# Two P donors in silicon: which way does the exchange move when one thing is changed?

I describe a pair of phosphorus donors in silicon by a two-site Hubbard model with two electrons. The donors are $R=$ 10 nm apart. I assume a hopping $t=$ 2 meV and an on-site repulsion $U=$ 40 meV. For the intersite repulsion I take that of point charges, $V=k/R$ with $k=e^2/(4\pi\varepsilon_0\varepsilon_r)$, using the compiled static dielectric constant $\varepsilon_r=$ 11.7 (Ioffe Institute, listed for 300 K).

What are the sign and size of the change in the singlet–triplet splitting $J$ if I do one of the following?

1. Raise $t$ by 10 %.
2. Move the donors 1 nm further apart, with an assumed law $t\propto e^{-R/\lambda}$ and an assumed $\lambda=$ 2 nm.
3. Put a grounded metal plane at a distance $h=$ 10 nm from both donors.
4. Apply an electric field $F=$ 1 mV/nm along the axis of the pair.
5. Include a direct exchange integral with the assumed value $K=$ 0.05 meV.
6. Apply a magnetic field that acts on the spins.

My guess is that the metal screens $V$ and so weakens $J$, and that the electric field weakens it too by making the sites unequal. Can the answers be reasoned out before calculating each case?

---

## Answer

They can, and in this model both the metal and the electric field **raise** $J$. The singlet gains energy by mixing with states that have both electrons on one donor, and the triplet cannot. For each change, ask what it does to the strength of that mixing and to the energy cost of those states.

### The model

Take one real orbital on each donor, the two orthonormal. Let $c^\dagger_{i\sigma}$ create an electron of spin $\sigma$ on donor $i$, let $n_i=n_{i\uparrow}+n_{i\downarrow}$ count the electrons there, and let $\mathbf S_i$ be their spin in units of $\hbar$. With $P_i^\dagger=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}$, the Hamiltonian is

$$H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}+Vn_1n_2+\frac{\delta}{2}(n_1-n_2)+H_K,$$

$$H_K=-K\left(2\,\mathbf S_1\cdot\mathbf S_2+\tfrac12 n_1n_2\right)+K\left(P_1^\dagger P_2+P_2^\dagger P_1\right).$$

Here $\delta$ is the difference of the site energies. Spin exchange and pair transfer carry the same coefficient $K$ because, for real orbitals, they are the same Coulomb integral. I define

$$\Delta=U-V,\qquad J=E_T-E_S,$$

where $E_T$ and $E_S$ are the energies of the triplet and the lowest singlet. Positive $J$ thus means that the singlet is the ground state. I take $t>0$ and $0\le K<\Delta/2$. Your reference pair has $\delta=0$ and $K=0$. Since $t$, $U$, $\lambda$ and $K$ are assumed, all numbers below belong to this model pair.

### Folding it to a spin Hamiltonian

Two electrons in four spin orbitals have six states: one triplet and three singlets. With both spins up, the Pauli principle blocks hopping and each donor holds one electron. Because $H$ commutes with the total spin, all three triplet states share the energy

$$E_T=V-K.$$

The singlets are one covalent state and two ionic states,

$$|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|0\rangle,\qquad |D_i\rangle=P_i^\dagger|0\rangle .$$

Each of the two terms of $|S\rangle$ reaches a given $|D_i\rangle$ in one hop, with amplitude $-t/\sqrt2$. In the order $S,D_1,D_2$ the singlet block is therefore

$$H_{\rm singlet}=\begin{pmatrix}V+K&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&U+\delta&K\\-\sqrt2\,t&K&U-\delta\end{pmatrix}.\tag{1}$$

For $\delta=0$, form $|D_\pm\rangle=(|D_1\rangle\pm|D_2\rangle)/\sqrt2$. The odd state decouples, with energy $U-K$. The even state has energy $U+K$, which is $\Delta$ above $|S\rangle$, and couples to $|S\rangle$ with the element $-2t$.

Write the lowest eigenvalue as $E_S=V+K-J_0$, and call the amplitudes $a_S$ and $a_+$. The two eigenvalue equations are

$$J_0\,a_S=2t\,a_+,\qquad(\Delta+J_0)\,a_+=2t\,a_S .$$

Eliminating the ionic amplitude gives

$$J_0(\Delta+J_0)=4t^2,\qquad J_0=\sqrt{\frac{\Delta^2}{4}+4t^2}-\frac{\Delta}{2}.\tag{2}$$

For $V=K=0$ this puts the triplet at zero and the singlet at $U/2-\sqrt{U^2/4+4t^2}$.

The other two singlets, at $U-K$ and $U+K+J_0$, lie above both $E_S$ and $E_T$ because $K<\Delta/2$. Label the four low states by two effective spins $\tfrac12$. The product $\mathbf S_1\cdot\mathbf S_2$ is $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet, so with energies measured from the triplet,

$$H_{\rm eff}=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right),\qquad J=J_0-2\cdot K.\tag{3}$$

For $4t<\Delta$ the square root in (2) can be expanded:

$$J=\frac{4t^2}{U-V}-\frac{16t^4}{(U-V)^3}+\dots-2\cdot K .$$

Your reference pair has $V=$ 12.3 meV and $\Delta=$ 27.7 meV. The first term of the series is 0.5778 meV, the first two give 0.5657 meV, and the closed form gives $J_{\rm ref}=$ 0.5662 meV.

### A rule for small changes

The eigenvalue equations give $a_+/a_S=J_0/2t$. With (2), the probability of finding both electrons on the same donor in the lowest singlet is

$$w=\frac{J_0^2}{J_0^2+4t^2}=\frac{J_0}{\Delta+2J_0},$$

which lies between $0$ and $\tfrac12$. Differentiating the first form of (2) gives $(\Delta+2J_0)\,\mathrm dJ_0+J_0\,\mathrm d\Delta=8t\,\mathrm dt$. Dividing by $J_0(\Delta+2J_0)$ turns this into

$$\mathrm d\ln J_0=2(1-w)\,\mathrm d\ln t-(1-2w)\,\mathrm d\ln\Delta .\tag{4}$$

Both brackets are positive, so **more hopping raises $J_0$, and a higher cost $\Delta$ of moving an electron across lowers it**. For the reference pair $w=$ 0.0196, which makes the coefficients $2(1-w)=$ 1.96 and $1-2w=$ 0.961. For changes 1 to 3, I estimate the change of $\ln J$ from (4) with these coefficients held fixed, exponentiate it, and then compare with (2).

### 1. More hopping

**Reasoning.** The coupling to the ionic state grows and its cost stays the same, so $J$ rises. By (4) it rises locally as $t$ to the power 1.96. The predicted factor is 1.205.

**Calculation.** With $t=$ 2.2 meV, equation (2) gives $J=$ 0.682 meV, a factor of 1.205.

### 2. A larger separation

**Reasoning.** Two things change, with $U$ held fixed. The hopping falls. The repulsion $V$ falls as well, so the covalent state drops further below the ionic ones and $\Delta$ grows. Both effects lower $J$. Inserting $\mathrm d\ln t/\mathrm dR=-1/\lambda$ and $\mathrm d\Delta/\mathrm dR=V/R$ into (4) gives

$$\frac{\mathrm d\ln J}{\mathrm dR}=-\frac{2(1-w)}{\lambda}-(1-2w)\frac{V}{R\,\Delta}.$$

The hopping term has the magnitude 0.980 per nm and the Coulomb term 0.0427 per nm, so the hopping dominates. At this slope $J$ halves over 0.68 nm, and the predicted factor for your displacement is 0.359.

**Calculation.** At the new separation $t=$ 1.21 meV and $\Delta=$ 28.8 meV. Equation (2) gives $J=$ 0.203 meV, a factor of 0.358.

### 3. A metal plane

Let the silicon fill the half-space on one side of an ideal grounded conductor. Keep the orbitals and $t$ fixed, and treat the electrons as point charges at the donors when computing image energies.

**Reasoning.** Your guess counts the screening of $V$, but the metal screens $U$ too. Each electron is attracted by the image of the other. That image is $2h$ away if the electrons share a donor and $\sqrt{R^2+4h^2}$ away if they do not:

$$U'=U-\frac{k}{2h},\qquad V'=V-\frac{k}{\sqrt{R^2+4h^2}} .$$

The interaction of an electron with its own image and with the images of the donor ions is the same on both sites. It shifts all six states equally and drops out of $J$. What remains is

$$\Delta'-\Delta=-k\left(\frac1{2h}-\frac1{\sqrt{R^2+4h^2}}\right)<0 .$$

The on-site repulsion loses more than the intersite one, so the ionic states become cheaper and $J$ rises. Here $U$ drops by 6.15 meV and $V$ by 5.50 meV. The net decrease of $\Delta$ is 0.65 meV, and (4) predicts a factor of 1.023.

**Calculation.** With $\Delta'=$ 27.0 meV, equation (2) gives $J=$ 0.579 meV, a factor of 1.023. Screening $V$ while leaving $U$ untouched would give a factor of 0.839, an effect of the wrong sign.

### 4. An electric field

Let $F$ be the uniform field inside the silicon, pointing from the second donor to the first. Let it shift the site energies while $t$, $U$ and $V$ stay fixed. Then $\delta=eFR=$ 10 meV, which is less than $\Delta$.

**Reasoning.** The triplet has one electron on each donor and does not move. The old singlet ground state has $\langle n_1-n_2\rangle=0$, so its mean energy does not move either. By the variational principle the new singlet ground state lies at or below that energy, and $J$ cannot fall. Swapping the donors turns $\delta$ into $-\delta$, so the effect is even in the field.

For the size, put $K=0$ and $E_S=V-J$ in (1) and eliminate both ionic amplitudes:

$$J=\frac{2t^2}{\Delta+J-\delta}+\frac{2t^2}{\Delta+J+\delta}.\tag{5}$$

One hop has become cheaper and the other dearer, and the cheaper one gains more than the dearer one loses. Combining the fractions gives

$$J(\Delta+J)-4t^2=\frac{J\,\delta^2}{\Delta+J}.\tag{6}$$

To order $\delta^2$, the left side is $(\Delta+2J_0)(J-J_0)$, and $J$ may be replaced by $J_0$ on the right. Hence

$$\frac{J}{J_0}=1+\frac{\delta^2}{(\Delta+J_0)(\Delta+2J_0)}+O(\delta^4),$$

which predicts a factor of 1.123.

**Calculation.** For $|\delta|<\Delta$ and $J\ge0$, the right side of (5) is positive and decreases with $J$, so the equation has one positive root. That root is $J=$ 0.645 meV, a factor of 1.139, larger than the quadratic estimate.

### 5. Direct exchange

**Reasoning.** Direct exchange lowers the triplet by $K$. It raises both $|S\rangle$ and $|D_+\rangle$ by $K$, so their spacing and their mixing stay as they were. Thus $J$ falls by twice $K$, whatever the size of $t$. The energy against which to judge $K$ is therefore $J_0$, and the factor is $1-2(K/J_0)=$ 0.823.

**Calculation.** Equation (3) gives $J=$ 0.466 meV. A direct exchange equal to 0.125 % of $U$ removes 17.7 % of the splitting.

This change can also reverse the sign of $J$. Setting $K=J_0/2$ and using (2) shows that the triplet becomes the ground state when

$$t<t_c=\sqrt{K\left(K+\frac{\Delta}{2}\right)} .$$

With your $K$ and $\Delta$ held fixed, $t_c=$ 0.834 meV.

### 6. A magnetic field

Let the field $B$ enter through the Zeeman term $g\mu_BB\,(S_1^z+S_2^z)$, with the same assumed $g=$ 2 on both donors and no change in the orbitals.

**Reasoning.** This term commutes with $H$ and vanishes on every singlet and on the triplet state with zero spin projection. The splitting between the lowest singlet and that state is still $J$, so the exchange does not change. The other two triplet states move by $\pm g\mu_BB$.

**Calculation.** The descending triplet state crosses the singlet at $B_c=J_{\rm ref}/(g\mu_B)=$ 4.89 T. Above this field the ground state is spin polarised, although $J$ is still positive.

### The changes side by side

| Change | Effect on $J$ | Predicted $J/J_{\rm ref}$ | Calculated $J/J_{\rm ref}$ | $J$ (meV) |
|---|---|---|---|---|
| More hopping | rises | 1.205 | 1.205 | 0.682 |
| Larger separation | falls | 0.359 | 0.358 | 0.203 |
| Metal plane | rises | 1.023 | 1.023 | 0.579 |
| Electric field | rises | 1.123 | 1.139 | 0.645 |
| Direct exchange | falls | 0.823 | 0.823 | 0.466 |
| Zeeman field | none | 1 | 1 | 0.566 |

The displacement has the largest effect of the six. Since the electric field acts in the opposite direction, it can undo that effect. Solving (6) for the detuning that produces a chosen $J$ gives

$$\delta^2=(\Delta+J)\left(\Delta+J-\frac{4t^2}{J}\right).$$

With the $t$ and $\Delta$ of the displaced pair and $J=J_{\rm ref}$, this requires $|\delta|=$ 23.6 meV, still below that pair's $\Delta$. The corresponding field is 2.15 mV/nm. A pair placed too close together cannot be corrected in this way, because its $J$ is already too large and a detuning of either sign cannot lower it.

The field $F$ is varied in the figure, which shows $J$ from (5) for the reference pair at $R=$ 10 nm and the displaced pair at 11 nm, each with $K=0$ and its own $t$ and $\Delta$ held fixed. Both pairs have their smallest $J$ at zero field, and the quadratic estimate for the reference pair falls further below the full result as $|F|$ grows. The displaced pair starts at 0.203 meV and climbs back to $J_{\rm ref}$ at $|F|=$ 2.15 mV/nm.

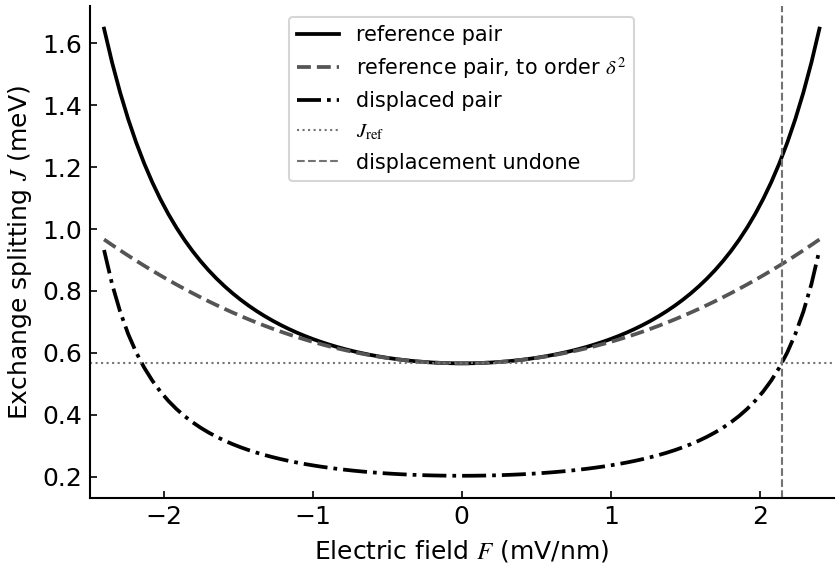

